\section{Floor life from the critical moisture level at a buried interface}

\subsection{Premises and conventions}

A layer of moulding compound of thickness $L$ lies on a die pad. The coordinate $x$ runs from the pad, $x=0$, to the exposed face, $x=L$. The symbol $C(x,t)$ is the mass of absorbed water per volume of compound, and $t$ is the time since the package left its dry pack. The derivation rests on six premises.

\begin{enumerate}
\item Water moves along $x$ alone and obeys Fick's law, with flux $-D\,\partial C/\partial x$. The diffusion coefficient $D$ depends on neither position nor concentration, and the temperature is constant.
\item The pad is impermeable, and no water collects between pad and compound, so the flux vanishes at $x=0$.
\item The exposed face is in equilibrium with the room air from $t=0$ on. Its concentration is the saturation value $C_s$, which stays constant.
\item The compound is dry at the start.
\item The saturation value is proportional to the relative humidity $\varphi$ (a fraction between 0 and 1), $C_s=K\varphi$, where $K$ is a constant at the given temperature.
\item The package may stay on the floor until the concentration at the pad reaches a critical value $C_{\mathrm{crit}}$. The time at which this happens is the floor life.
\end{enumerate}

The critical level enters through the fraction
\begin{equation}
c=\frac{C_{\mathrm{crit}}}{C_s}=\frac{C_{\mathrm{crit}}}{K\varphi},\qquad 0<c<1 .
\label{eq:fraction}
\end{equation}

\subsection{The concentration profile}

Let $u(x,t)=1-C(x,t)/C_s$ be the unfilled fraction. Conservation of water together with Fick's law gives
\begin{equation}
\frac{\partial u}{\partial t}=D\,\frac{\partial^2u}{\partial x^2},\qquad
\left.\frac{\partial u}{\partial x}\right|_{x=0}=0,\qquad u(L,t)=0 .
\label{eq:problem}
\end{equation}
The solution sought is smooth on $0\le x\le L$ for $t>0$ and tends to the initial value $u=1$ in the mean-square sense as $t\to0^+$.

The functions $\cos\lambda_nx$ with
\begin{equation}
\lambda_n=\frac{(2n+1)\pi}{2L},\qquad n=0,1,2,\dots
\end{equation}
satisfy both boundary conditions: their slope vanishes at $x=0$ and their value vanishes at $x=L$. They are the eigenfunctions of a regular Sturm--Liouville problem, hence orthogonal and complete on $(0,L)$, and the integral of $\cos^2\lambda_nx$ over the layer is $L/2$. The expansion coefficients of $u$ are therefore
\begin{equation}
b_n(t)=\frac{2}{L}\int_0^L u(x,t)\cos\lambda_nx\,dx .
\end{equation}
Differentiate with respect to time, insert Eq.~(\ref{eq:problem}) and integrate by parts twice:
\begin{equation}
\frac{db_n}{dt}=\frac{2D}{L}\left[\frac{\partial u}{\partial x}\cos\lambda_nx+\lambda_n u\sin\lambda_nx\right]_0^L-D\lambda_n^2b_n .
\end{equation}
The bracket vanishes at $x=L$ because $\cos\lambda_nL=0$ and $u=0$ there. It vanishes at $x=0$ because $\partial u/\partial x=0$ and $\sin0=0$. Hence $b_n(t)=b_n(0)\exp(-D\lambda_n^2t)$, where the dry start gives
\begin{equation}
b_n(0)=\frac{2}{L}\int_0^L\cos\lambda_nx\,dx=\frac{2\sin\lambda_nL}{\lambda_nL}=\frac{4(-1)^n}{(2n+1)\pi} .
\end{equation}
For $t>0$ the exponentials make the series converge uniformly in $x$. Its sum is continuous and agrees with the continuous function $u$ in the mean-square sense, so the two agree at every point:
\begin{equation}
u(x,t)=\frac4\pi\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\cos(\lambda_nx)\,e^{-D\lambda_n^2t} .
\label{eq:profile}
\end{equation}

\subsection{The condition at the pad}

Define the time constant and the decay factor
\begin{equation}
\tau=\frac{4L^2}{\pi^2D},\qquad q=e^{-t/\tau} .
\end{equation}
Since $D\lambda_n^2=(2n+1)^2/\tau$, Eq.~(\ref{eq:profile}) at $x=0$ becomes
\begin{equation}
u(0,t)=\frac4\pi F(q),\qquad
F(q)=\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\,q^{(2n+1)^2} .
\end{equation}
The pad reaches the critical level when $u(0,t)=1-c$, that is, when
\begin{equation}
F(q)=a,\qquad a=\frac{\pi(1-c)}{4} .
\label{eq:condition}
\end{equation}

This equation has one solution for each $c$ between 0 and 1. To see this, differentiate the power series term by term for $0<q<1$. Because $(2n+1)^2-1=4n(n+1)$, Jacobi's identity for the cube of the Euler product, taken at the argument $q^8$, gives
\begin{equation}
F'(q)=\sum_{n=0}^{\infty}(-1)^n(2n+1)\,q^{4n(n+1)}=\prod_{m=1}^{\infty}\left(1-q^{8m}\right)^3>0 .
\end{equation}
So $F$ increases strictly. The series for $F$ alternates with decreasing terms, and its remainder after $N$ terms is at most $1/(2N+1)$ for all $0\le q\le1$. It thus converges uniformly, and $F$ is continuous up to $q=1$. Its end values are $F(0)=0$ and, by Leibniz's series, $F(1)=\pi/4$. Every $a$ between 0 and $\pi/4$ is therefore taken once, at a value $q_c$, and the floor life is
\begin{equation}
t_c=\tau\ln\frac1{q_c} .
\label{eq:exact}
\end{equation}
As $q$ falls with time, $u(0,t)$ falls too. The pad stays below the critical level before $t_c$ and above it afterwards.

\subsection{The closed formula and its error}

If the first term of $F$ alone is kept, Eq.~(\ref{eq:condition}) reads $q=a$, and the time becomes
\begin{equation}
t_1=\tau\ln\frac1a=\frac{4L^2}{\pi^2D}\,\ln\frac{4}{\pi(1-c)} .
\label{eq:floor}
\end{equation}

The error of this step can be bounded from both sides. For $0<q<1$ the terms of $F$ alternate in sign and decrease strictly in size, so
\begin{equation}
q-\frac{q^9}{3}<F(q)<q .
\label{eq:bracket}
\end{equation}
The right-hand inequality at $q=q_c$ gives $a<q_c$, hence $t_c<t_1$. The closed formula gives a time later than the true crossing.

For the other side let $c\ge1/10$, so that $a\le9\pi/40<3/4$, and consider the trial value
\begin{equation}
q_*=a\left(1+\frac{a^8}{2}\right) .
\end{equation}
Insertion into the left-hand side of Eq.~(\ref{eq:bracket}) gives
\begin{equation}
q_*-\frac{q_*^9}{3}=a+a^9\left[\frac12-\frac13\left(1+\frac{a^8}{2}\right)^9\right] .
\end{equation}
The ninth power in the bracket grows with $a$. At the largest admitted value, $a=9\pi/40$, it equals 1.32, which is less than $3/2$. The bracket is therefore positive. Bernoulli's inequality, $1+9a^8/2\le(1+a^8/2)^9<3/2$, also shows that $a^8/2<1/18$, so $q_*<(3/4)(19/18)<1$ and Eq.~(\ref{eq:bracket}) applies to $q_*$. It follows that
\begin{equation}
F(q_*)>q_*-\frac{q_*^9}{3}>a=F(q_c) ,
\end{equation}
and since $F$ increases, $q_c<q_*$. Taking logarithms and using $\ln(1+y)<y$ for $y>0$,
\begin{equation}
0<t_1-t_c<\tau\ln\left(1+\frac{a^8}{2}\right)<\frac{\tau a^8}{2},\qquad c\ge\frac1{10} .
\label{eq:error}
\end{equation}
The time $t_1-\tau a^8/2$ is thus a floor life on the safe side: the pad has not yet reached the critical level.

The restriction on $c$ has a reason. As $c\to0$, $a\to\pi/4$ and $q_c\to1$, so the true time $t_c$ tends to zero. Equation~(\ref{eq:floor}) tends instead to $\tau\ln(4/\pi)$, which is positive. The relative error then grows without bound.

The closed formula lies clearly above the exact floor life at small $c$, and the two curves merge as $c$ increases. Both times are plotted in units of $\tau$ against the critical fraction, so the curves hold for any thickness and diffusion coefficient. At the marked value $c=1/10$, where the bound in Eq.~(\ref{eq:error}) begins to apply, a gap is still visible.

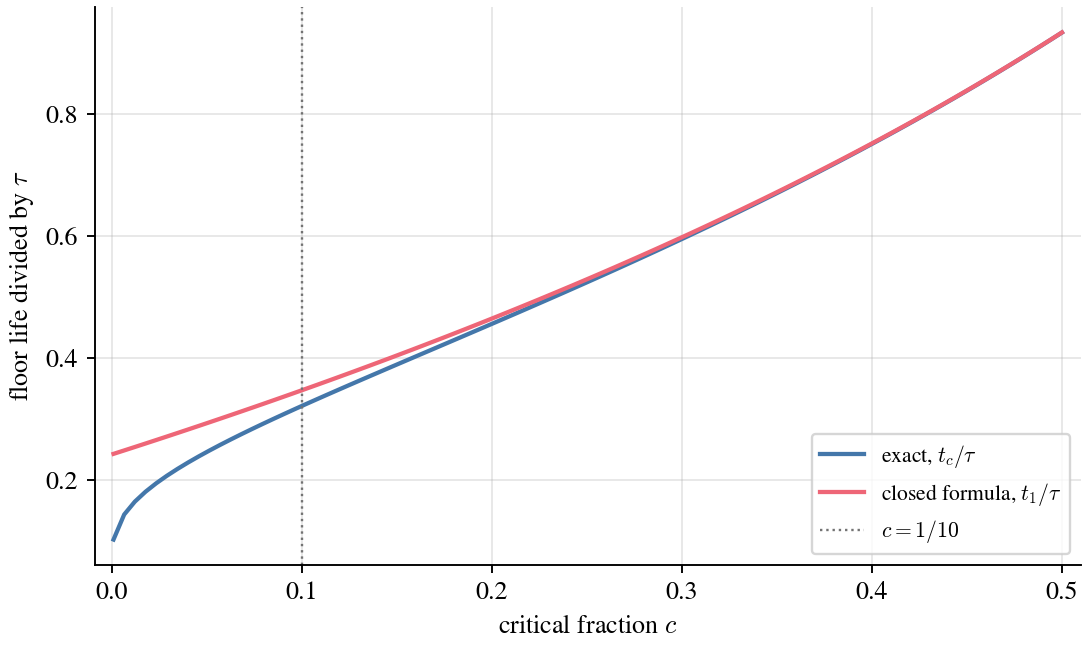

\subsection{Dependence on thickness and humidity}

Equation~(\ref{eq:condition}) contains $c$ alone. At fixed $c$ the exact floor life in Eq.~(\ref{eq:exact}) is therefore proportional to $L^2/D$, and twice the thickness gives four times the floor life.

With Eq.~(\ref{eq:fraction}) the closed formula becomes
\begin{equation}
t_1=\frac{4L^2}{\pi^2D}\,\ln\left[\frac{4}{\pi}\,\frac{K\varphi}{K\varphi-C_{\mathrm{crit}}}\right],\qquad K\varphi>C_{\mathrm{crit}} .
\end{equation}
A higher humidity lowers $c$, raises $a$ and hence $q_c$, and so shortens the floor life. If $K\varphi\le C_{\mathrm{crit}}$, the critical level is not reached at any finite time, because $F(q)>0$ for $q>0$ keeps the concentration at the pad below $C_s$.

\subsection{Mean uptake at the end of the floor life}

The mass gained by the layer measures the mean concentration, not the concentration at the pad. The mean of $\cos\lambda_nx$ over the layer is $2(-1)^n/[(2n+1)\pi]$. Averaging Eq.~(\ref{eq:profile}) thus gives the mean filled fraction
\begin{equation}
\bar m=1-\frac{8}{\pi^2}\sum_{n=0}^{\infty}\frac{q^{(2n+1)^2}}{(2n+1)^2} .
\label{eq:mean}
\end{equation}
At the end of the floor life this is to be evaluated at $q=q_c$.

\subsection{Numerical illustration}

Take a compound 0.5~mm thick over a copper die pad at 30~$^\circ$C and 60\% relative humidity. The pad enters through the premise that it is impermeable. The compound is a model material with three assumed parameters at this temperature: $D=0.3~\mu\mathrm{m}^2/\mathrm{s}$, $K=5~\mathrm{kg/m^3}$ and $C_{\mathrm{crit}}=1.8~\mathrm{kg/m^3}$.

The saturation value is $C_s=K\varphi=3~\mathrm{kg/m^3}$, and the critical fraction is $c=0.600$. This exceeds $1/10$, so Eq.~(\ref{eq:error}) applies. The time constant is
\begin{equation}
\tau=\frac{4L^2}{\pi^2D}=93.8~\mathrm{h} ,
\end{equation}
and Eq.~(\ref{eq:floor}) gives the floor life
\begin{equation}
t_1=\tau\ln\frac{4}{\pi(1-c)}=109~\mathrm{h} .
\end{equation}

By Eq.~(\ref{eq:error}) this lies above the exact crossing time by less than 16~s. Numerical solution of Eq.~(\ref{eq:condition}) gives a difference of 11~s. At the crossing the mean filled fraction from Eq.~(\ref{eq:mean}) is 0.745, larger than the fraction $c$ at the pad. A limit that stopped exposure when the mean reached $c$ would therefore end the floor life too early in this model. The humidity at or below which the pad does not reach the critical level is $C_{\mathrm{crit}}/K$, or 36\%. These times and fractions belong to the model compound with its assumed parameters.